# Two corners of a screened potential

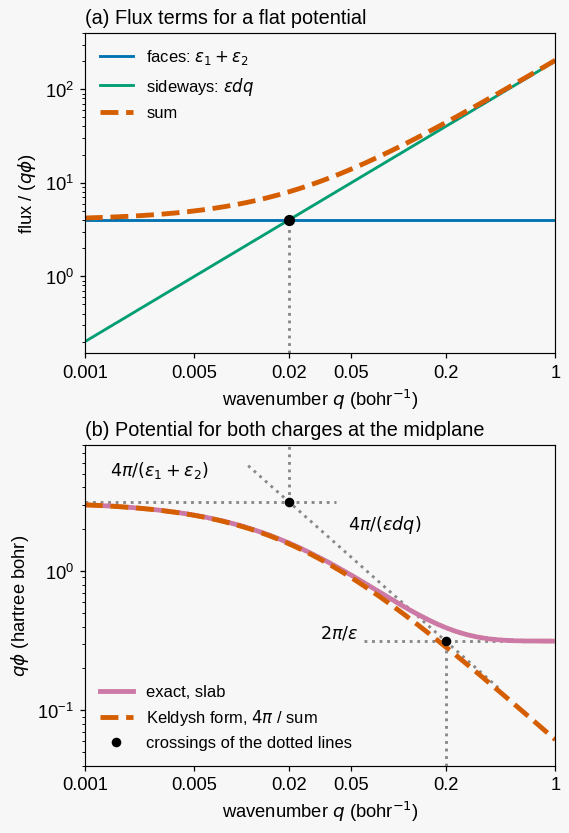

A unit point charge sits halfway up a slab of thickness $d=10$ bohr and permittivity $\epsilon=20$. The media below and above have $\epsilon_1=3$ and $\epsilon_2=1$. These are round model values, treated with classical electrostatics and sharp interfaces. The potential is split into waves along the slab: $\phi$ is the component with in-plane wavenumber $q$.

**Panel (a)** assumes that $\phi$ does not vary across the thickness. The charge's flux can then leave through the two faces (blue) or spread sideways within the slab (teal). The black point marks where the two routes carry equal flux.

**Panel (b)** turns this into a potential. The total flux is fixed at $4\pi$, so dividing $4\pi$ by the sum in (a) gives $q\phi$, the orange curve known as the Keldysh form. The pink curve is the exact result for the slab, without the assumption of a flat potential. The dotted lines are the limiting laws, and the black points mark where they cross.

## Question

The slab is replaced by one half as thick with twice the permittivity. The surroundings stay the same. What happens to the two black points in panel (b)?

**A.** Both stay where they are.

**B.** The left point stays. The right point moves horizontally to twice its wavenumber.

**C.** The left point stays. The right point slides down the slanted dotted line to twice its wavenumber and half its height.

**D.** Both points slide down the slanted dotted line to twice their wavenumber and half their height.

## Answer: C

**The left point.** It lies at the same wavenumber as the point in (a), where $\epsilon_1+\epsilon_2=\epsilon d q$. The slab enters this condition only through the product $\epsilon d$, which the exchange leaves unchanged. The height, $4\pi/(\epsilon_1+\epsilon_2)$, contains only the surroundings.

**The right point.** Here the slanted line meets the lower horizontal one:

$$\frac{4\pi}{\epsilon d q}=\frac{2\pi}{\epsilon}\quad\Rightarrow\quad q=\frac{2}{d}.$$

You can check this against the axis. The permittivity has cancelled, so halving $d$ doubles the wavenumber. The height $2\pi/\epsilon$ is halved. The slanted line itself depends only on $\epsilon d$ and stays put, so the point travels along it.

The pink curve levels off near this point because a wave of the potential dies away vertically over a distance of about $1/q$. Once that is much shorter than the distance to the faces, the charge responds as if it were in bulk slab material.

## Why the other options fail

**A** would be right if the Keldysh form were the whole story. The orange curve does stay fixed, since it contains only $\epsilon d$ and $\epsilon_1+\epsilon_2$. The pink plateau, however, depends on $\epsilon$ alone, and its onset on $d$ alone.

**B** accounts for the thinner slab but not for its higher permittivity. The plateau must sink, because a charge in bulk material of twice the permittivity has half the potential. A point moved horizontally would also leave the slanted line, and so would no longer be a crossing.

**D** treats the thickness as the only length in the problem. The left point is set by a different length, $\epsilon d/(\epsilon_1+\epsilon_2)$, in which the doubled permittivity makes up for the halved thickness.

## What the gap between the points measures

Divide the right point's wavenumber by the left one's:

$$\frac{2/d}{(\epsilon_1+\epsilon_2)/(\epsilon d)}=\frac{2\epsilon}{\epsilon_1+\epsilon_2}.$$

The thickness has dropped out. Read the present ratio from the axis; for the new slab it is $2\cdot40/4=20$. Thinning a slab at fixed permittivity therefore shifts both points to larger $q$ without widening the range between them. Only a higher permittivity relative to the surroundings gives the sideways-spreading regime more room.